# Which iteration rule to use for the quantum-well level

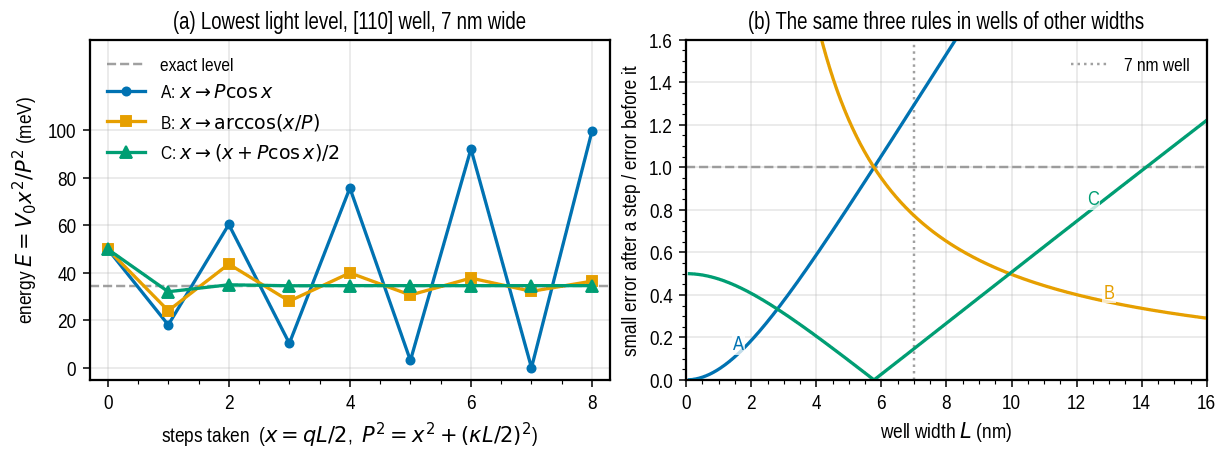

Hi Nilufar,

For your 7 nm well, use rule C. If your script will also scan other widths, it should switch rules twice, and panel (b) shows where.

All three rules look for the same thing: the lowest light-hole level in a square well grown along [110], with barriers of $V_0 = 100$ meV. The unknown is $x = qL/2$, where $q$ is the wave number inside the well and $L$ the width. The level satisfies $x = P\cos x$, with $P$ a fixed number for each well. Rule A applies this equation as it stands, B applies it backwards, and C averages A's answer with the old value.

Panel (a) shows them at work from the same 50 meV start. Blue (A) swings ever wider, until it bounces between the floor and the rim of the well. Orange (B) closes in slowly from alternating sides. Teal (C) can hardly be told from the dashed line after two steps.

To turn that into running cost, go up the dotted line in panel (b). The height of each curve is the factor by which one step multiplies a small error. I read about 0.77 for B and 0.15 for C. To shrink an error a thousandfold, you need $\ln 1000/\ln(1/0.77) \approx 26$ to 27 steps with B, but only four with C. A sits above 1 there, so more steps won't help it.

**Why the ranking changes with width.** The blue curve is a physical quantity in its own right. Near the solution, a step of A multiplies the error by $-P\sin x$, whose size is exactly $\kappa L/2$. Here $1/\kappa$ is the distance over which the wavefunction decays in the barrier. So blue is half the well width measured in decay lengths. At 7 nm it reads 1.3, which gives a decay length of $3.5/1.3 \approx 2.7$ nm: this hole reaches well into the barriers.

Call that ratio $r$. The error factors are then $r$ for A, $1/r$ for B and $|1-r|/2$ for C. A and B undo each other, so one converges only where the other diverges. Where they cross, both stall, and that is where C touches zero: A's error comes back equal and opposite, and averaging cancels it.

**What to put in the script:**

- **Narrow wells, $r < 1/3$: rule A.** This is the stretch left of the blue–teal crossing, just under 3 nm. At 2 nm, one step of A does nearly the work of two steps of C.
- **Middle widths, $1/3 < r < 2$: rule C.** Your well is here.
- **Wide wells, $r > 2$: rule B.** Please read the changeover width off panel (b), where teal and orange cross to the right of the dotted line. You can check that you have the right point: both curves should stand at one half.

Don't leave C running for every width. Follow teal further right to where it passes the dashed line at 1. From that width on it no longer converges, while B keeps getting faster.

If you change the material or the barrier, keep the limits in $r$ and drop the ones in nanometres. The widths in the plot come from a four-band hole model with round illustrative parameters, not those of a particular semiconductor. The limits $1/3$ and $2$ hold for the lowest level of any symmetric square well with the same mass inside and outside. You can compute $r = P\sin x$ from the current $x$ as you go, though it only becomes a reliable guide once $x$ is close to the solution.

Best,
Tomasz